Dear Marta,

Here is the polarisability of a model LiF chain, computed from its bands and from its oligomers.

\textbf{Problem.} Fluorine sites sit at $z=na$ and lithium sites at $z=na+a/2$, with one orbital each ($2p_z$ and $2s$) and two electrons per cell. Two scales are borrowed from rock-salt LiF (compiled values): $a=$ 4.028 \AA{} (``Compression behavior of lithium fluoride'') and the gap $\Delta=$ 14.2 eV (Wing 2021). The orbital energies are $\mp A$, with $A=\Delta/2$. From fluorine to the lithium on its right, the Fock and overlap elements are $\eta=$ −2.0 eV and $s=$ 0.1; to the left they change sign. Both values are assumed, as are $\langle\chi_\mu|z|\chi_\nu\rangle=S_{\mu\nu}(z_\mu+z_\nu)/2$ and a density-independent Fock matrix, which removes the induced term from the CPHF and CPKS equations. Find the polarisability $\alpha$ per cell along the chain and compare it with oligomers of $N=1$ to 4 cells.

\textbf{Solution.} Primes denote $d/dk$. Inserting $C'=CQ$ into the derivatives of $FC=SC\varepsilon$ and $C^\dagger SC=1$ gives
\begin{equation}
Q_{ij}=\frac{K_{ij}-\varepsilon_jR_{ij}}{\varepsilon_j-\varepsilon_i}\ (i\neq j),\qquad Q+Q^\dagger=-R,
\end{equation}
with $K=C^\dagger F'C$ and $R=C^\dagger S'C$.

With Bloch phases $e^{ikz_\mu}$ at each site, $z+i\partial_k$ turns $\chi_\nu$ into $(z-z_\nu)\chi_\nu$. Its orbital matrix is therefore $\tfrac{i}{2}S'$, and between bands
\begin{equation}
\Omega_{vc}=i\left(Q+\tfrac12R\right)_{vc}=\frac{i\,(K-\bar\varepsilon R)_{vc}}{\varepsilon_c-\varepsilon_v},\qquad \bar\varepsilon=\frac{\varepsilon_v+\varepsilon_c}{2}.
\end{equation}
A $k$-dependent band phase changes only the phase of $\Omega_{vc}$, because $C_v^\dagger SC_c=0$.

Here $F_{12}=2i\eta\sigma$ and $S_{12}=2is\sigma$, with $\sigma=\sin(ka/2)$. Set $x=4\sigma^2$, $D=1-xs^2$ and $B^2=A^2D+x\eta^2$. The secular equation gives
\begin{equation}
\varepsilon_{v,c}=\frac{-x\eta s\mp B}{D},\qquad \eta-\bar\varepsilon s=\frac{\eta}{D}.
\end{equation}
Write the columns of $C$ as $(p,iq)^T$ with real $p,q$, and let $W=p_vq_c+q_vp_c$. Then
\begin{equation}
|(K-\bar\varepsilon R)_{vc}|=a\,|\cos(ka/2)\,\eta\,W|/D.
\end{equation}
The vanishing $vc$ elements of $S$ and $F$ give $q_vq_c+p_vp_c=2s\sigma W$ and $q_vq_c-p_vp_c=2\eta\sigma W/A$. Normalisation gives $(p_vq_c-q_vp_c)^2=1/D$. Together,
\begin{equation}
W^2=\frac{A^2}{DB^2},\qquad |\Omega_{vc}|^2=\frac{a^2\eta^2A^2\cos^2(ka/2)}{4DB^4}.
\end{equation}

An electron (charge $-e$) in a field $\mathcal E$ has energy $+e\mathcal Ez$, so the first-order mixing is $U_{cv}=-e\mathcal E\,\Omega_{cv}/(\varepsilon_c-\varepsilon_v)$. The induced dipole per cell is the $k$-average of $-4e\,\mathrm{Re}(\Omega_{vc}U_{cv})$. With $\theta=ka$,
\begin{equation}
\alpha=\frac{e^2a^2\eta^2A^2}{4\pi}\,J,\qquad J=\int_{-\pi}^{\pi}\frac{\cos^2(\theta/2)}{B^5}\,d\theta .
\end{equation}
Numerically, $J=$ 1.50 × 10⁻⁴ eV$^{-5}$ and $e^2/(4\pi\varepsilon_0)=$ 14.40 eV \AA, so
\begin{equation}
\frac{\alpha}{4\pi\varepsilon_0}=0.5614\ \text{\AA}^3 .
\end{equation}

For the oligomers, let $E_N$ be twice the sum of the $N$ lowest eigenvalues of $F+e\mathcal Ez$ with overlap $S$. At $\mathcal E=$ 0.01 V/\AA{} I evaluate
\begin{equation}
\alpha_N=-\frac{E_N(\mathcal E)+E_N(-\mathcal E)-2E_N(0)}{\mathcal E^2}.
\end{equation}

\begin{center}
\begin{tabular}{ccc}
$N$ & $\alpha_N/4\pi\varepsilon_0$ (\AA$^3$) & $(\alpha_N-\alpha_{N-1})/4\pi\varepsilon_0$ (\AA$^3$)\\
\hline
1 & 0.2952 & --\\
2 & 0.8538 & 0.5586\\
3 & 1.415 & 0.5614\\
4 & 1.977 & 0.5614
\end{tabular}
\end{center}

Extrapolating with $\alpha_N=N\alpha_\infty+c$, the last difference estimates $\alpha_\infty$. It matches the periodic $\alpha$ within 0.01\%. The ratio $\alpha_4/4$ gives 0.4941 \AA$^3$, which lies further away because it retains $c/4$ from the chain ends.

Set against the periodic $\alpha$ (horizontal line), the differences $\alpha_N-\alpha_{N-1}$ lie close to it from $N=2$ on, whereas the ratios $\alpha_N/N$ approach it slowly from below. The figure shows both against $N$ for the same $a$ and $\Delta$, with $\eta=$ −2.0 eV, $s=$ 0.1 and $\mathcal E=$ 0.01 V/\AA. The curve continues the ratios as $\alpha_\infty+c/N$, with $\alpha_\infty$ and $c$ taken from $N=3$ and 4.

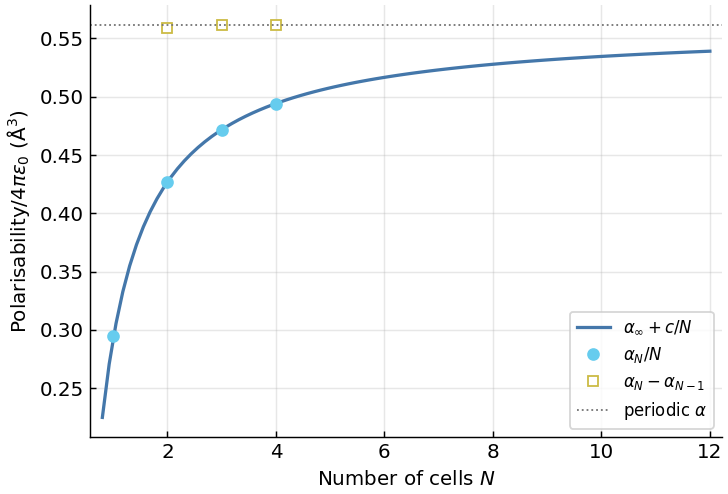

Yours,

Jonas